# Padé bounds from fitted Cauchy coefficients: a line below the fitting window

**Student:** I fit Cauchy coefficients to the polarizability of CH₄ at optical frequencies, form Padé approximants, and claim bounds at imaginary frequency. The bounds are a theorem, so what have I assumed?

**Lecturer:** That every transition lies above the frequencies you fitted. To see where this enters, use atomic units and the orientation-averaged, undamped linear response of a molecule in its ground state. The excitation energies are $\omega_j$, the lowest being $\omega_1$, and the oscillator strengths are $f_j>0$. Then

$$\alpha(\omega)=\sum_j\frac{f_j}{\omega_j^2-\omega^2}=\sum_{k=0}^{\infty}m_k\,\omega^{2k},\qquad m_k\equiv S(-2k-2)=\sum_j\frac{f_j}{\omega_j^{2k+2}},$$

where the geometric expansion requires $|\omega|<\omega_1$.

For the bounds put $\omega=iu$, $z=u^2$, $x_j=\omega_j^{-2}$ and $p_j=f_jx_j$, so that $\alpha=\sum_jp_j/(1+zx_j)$ and $m_k=\sum_jp_jx_j^k$. Sum the identity

$$\frac1{1+zx}=\frac1{1+za}-\frac{z(x-a)}{(1+za)^2}+\frac{z^2(x-a)^2}{(1+za)^2(1+zx)}$$

with weights $p_j$, choosing $a=m_1/m_0$ to remove the middle term:

$$\alpha-L=\frac{z^2}{(1+za)^2}\sum_j\frac{p_j(x_j-a)^2}{1+zx_j},\qquad L=\frac{m_0}{1+za}.$$

Next write $\alpha=m_0-z\sum_jp_jx_j/(1+zx_j)$ and repeat the step with weights $p_jx_j$ and their mean $b=m_2/m_1$:

$$\alpha-U=-\frac{z^3}{(1+zb)^2}\sum_j\frac{p_jx_j(x_j-b)^2}{1+zx_j},\qquad U=m_0-\frac{m_1z}{1+zb}.$$

Labelled by numerator and denominator degree in $z$, $L$ is the approximant $[0/1]$ and $U$ is $[1/1]$. For $z>0$ the remainders give $L\le\alpha(iu)\le U$, the case $n=1$ of the Stieltjes bounds $[n-1/n]\le\alpha(iu)\le[n/n]$. For real $|\omega|<\omega_1$, $z$ is negative while each $1+zx_j$ stays positive, so both are lower bounds. Their difference is

$$U-L=\frac{m_1Dz^2}{(m_0+m_1z)(m_1+m_2z)},\qquad D=m_0m_2-m_1^2.$$

The Hankel determinant $D=m_0\sum_jp_j(x_j-a)^2$ is positive if there are at least two distinct lines.

**Student:** Nothing in those inequalities mentions a fitting window.

**Lecturer:** The window enters when you identify your fitted coefficients with the $m_k$. That uses the geometric expansion at the frequencies of your readings. Drop the assumption by adding one vibrational line, of strength $f_v$ and frequency $\omega_v$, below the window. From here on $m_k$, $L$, $U$ and $D$ belong to the electronic lines above the window, whose sum is $\alpha_e$, and $\alpha=\alpha_e+\alpha_v$. Within the window the new term expands in inverse powers:

$$\alpha_v=\frac{f_v}{\omega_v^2-\omega^2}=-\frac{f_v}{\omega^2}\left(1+\frac{\omega_v^2}{\omega^2}+\cdots\right).$$

The first correction is $-f_v/\omega^2$, a power that the Cauchy series lacks.

**Student:** But $f_v$ is positive too. Your proof should survive.

**Lecturer:** It does, with the moments of the whole spectrum, $m_k+f_v/\omega_v^{2k+2}$. Their series converges for $|\omega|<\omega_v$, and your readings lie outside that range. We have to work out what the fit returns instead.

Let $y=\omega^2$, and pass $c_0+c_1y+c_2y^2$ through three error-free readings at distinct points $y_1,y_2,y_3$. This fit is linear in the readings, so the correction adds its own interpolating quadratic. That quadratic is

$$-\frac{f_v}{y}\left[1-\prod_{i=1}^3\left(1-\frac{y}{y_i}\right)\right]=-f_v\,(e_1-e_2y+e_3y^2),$$

because the product vanishes at each $y_i$, leaving $-f_v/y_i$. Here

$$e_1=\frac1{y_1}+\frac1{y_2}+\frac1{y_3},\qquad e_2=\frac1{y_1y_2}+\frac1{y_1y_3}+\frac1{y_2y_3},\qquad e_3=\frac1{y_1y_2y_3}.$$

To leading order in $\omega_v^2/y_i$ the coefficients therefore shift by

$$\boxed{\;\delta c_0=-f_ve_1,\qquad \delta c_1=+f_ve_2,\qquad \delta c_2=-f_ve_3.\;}$$

The line raises every true moment, yet it lowers two of the three fitted coefficients.

**Student:** With alternating signs, couldn't the shifts cancel in the determinant?

**Lecturer:** They reinforce each other. For $D_{\rm fit}=c_0c_2-c_1^2$, to first order in $f_v$,

$$\delta D_{\rm fit}=c_2\,\delta c_0-2c_1\,\delta c_1+c_0\,\delta c_2=-f_v\,(e_1c_2+2e_2c_1+e_3c_0),$$

with the $c_k$ fitted without the line. When those are positive, all three terms lower the determinant.

**Student:** A quadratic misrepresents the infinite electronic series anyway. I would move the window down until that truncation error is small.

**Lecturer:** One formula contains both errors. The coefficient $c_2$ is the second divided difference of the readings, which gives

$$c_2=\sum_{j\ \rm electronic}\frac{f_j}{\prod_i(\omega_j^2-y_i)}-\frac{f_v}{\prod_i(y_i-\omega_v^2)}.$$

The first sum exceeds $m_2$ and falls toward it as the window is lowered. The last term is the full vibrational shift: it equals $-f_ve_3$ times $\prod_i(1-\omega_v^2/y_i)^{-1}$. If you multiply all three frequencies by $\lambda<1$, keeping them above $\omega_v$, then $e_3$ grows as $\lambda^{-6}$. Your remedy reduces one error and enlarges the other.

**Student:** Then give me sizes. I doubt that a weak line matters.

**Lecturer:** Take a model standing in for CH₄, with all spectral parameters assumed, so that the results are the model's. It has electronic lines at 0.45 and 0.9 hartree with strengths 2 and 6, and a vibrational line at 0.01 hartree with strength 0.00002. Fit at 0.06, 0.08 and 0.1 hartree. In atomic units:

| $k$ | Moment $m_k$ | Fit without the line | Leading shift $\delta c_k$ | Full shift | Fit with the line |
|---|---|---|---|---|---|
| 0 | 17.284 | 17.284 | −0.0107 | −0.0111 | 17.273 |
| 1 | 57.92 | 57.76 | 1.74 | 1.82 | 59.58 |
| 2 | 252.1 | 277.9 | −86.8 | −91.6 | 186.3 |

The line changes the lowest reading by 0.033%. In magnitude, the leading shifts are 0.062% of $m_0$, 3.0% of $m_1$ and 34% of $m_2$. The last is larger than the truncation error of $c_2$, which is 10% of $m_2$. Nor has the fit found the moments of the whole spectrum, for which $S(-4)$ is 2058.

The vibrational shift of $c_2$ climbs steeply as the window is lowered, while the truncation error falls much more slowly. The plot shows their magnitudes relative to $m_2$, with the model's lines held fixed and the fitting frequencies 0.06, 0.08 and 0.1 hartree all multiplied by $\lambda$. The two errors have opposite signs and cancel in $c_2$ where their curves cross, a little above $\lambda=1$; for every lower window shown, the vibrational shift dominates.

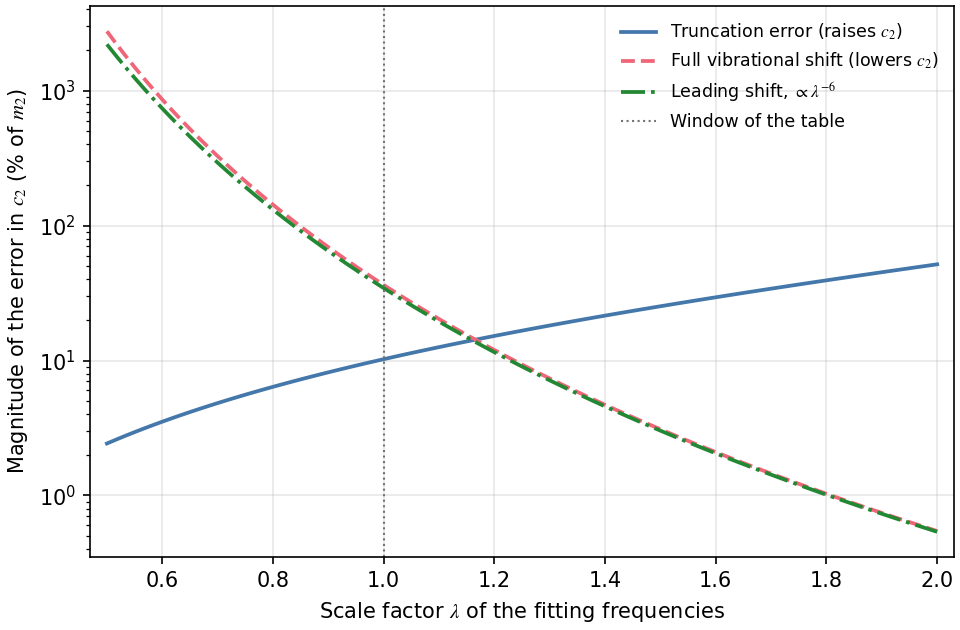

The electronic determinant is $D$ = 1004, and the fit without the line gives 1468. The first correction, $\delta D_{\rm fit}$ = −1704, makes it negative, and the full fit gives −331. Put these fitted coefficients into the formula for $U-L$: your upper bound lies below your lower bound at every $u>0$.

**Student:** Suppose I subtract the line, remove the truncation error and obtain the electronic moments themselves. Are my bounds restored?

**Lecturer:** They then enclose $\alpha_e$. For the whole molecule you must put the line back:

$$L+\frac{f_v}{\omega_v^2+u^2}\le\alpha(iu)\le U+\frac{f_v}{\omega_v^2+u^2}.$$

At $u=0$, where $L=U=m_0$, the added term is 0.20 atomic units, or 1.2% of $m_0$.

**Student:** That is at one point. The gap between the bounds opens with $u$ and could absorb it.

**Lecturer:** Since $\alpha_e\ge L$,

$$\alpha(iu)-U\ge\frac{f_v}{\omega_v^2+u^2}-(U-L).$$

The first term decreases to zero, while the gap increases from zero, so they are equal at a single frequency $u_c$. Throughout $0\le u<u_c$ the polarizability exceeds the uncorrected upper bound, and in the model $u_c$ = 0.0843 hartree.

On the real axis above $\omega_v$ the added term is negative, which undermines the lower bounds. At the lowest fitting frequency $\alpha-L$ = −0.0049 and $\alpha-U$ = −0.0057 atomic units, so both approximants lie above $\alpha$. Between $\omega_v$ and the first electronic line, the lower bounds that follow from the remainder formulas are $L+\alpha_v$ and $U+\alpha_v$.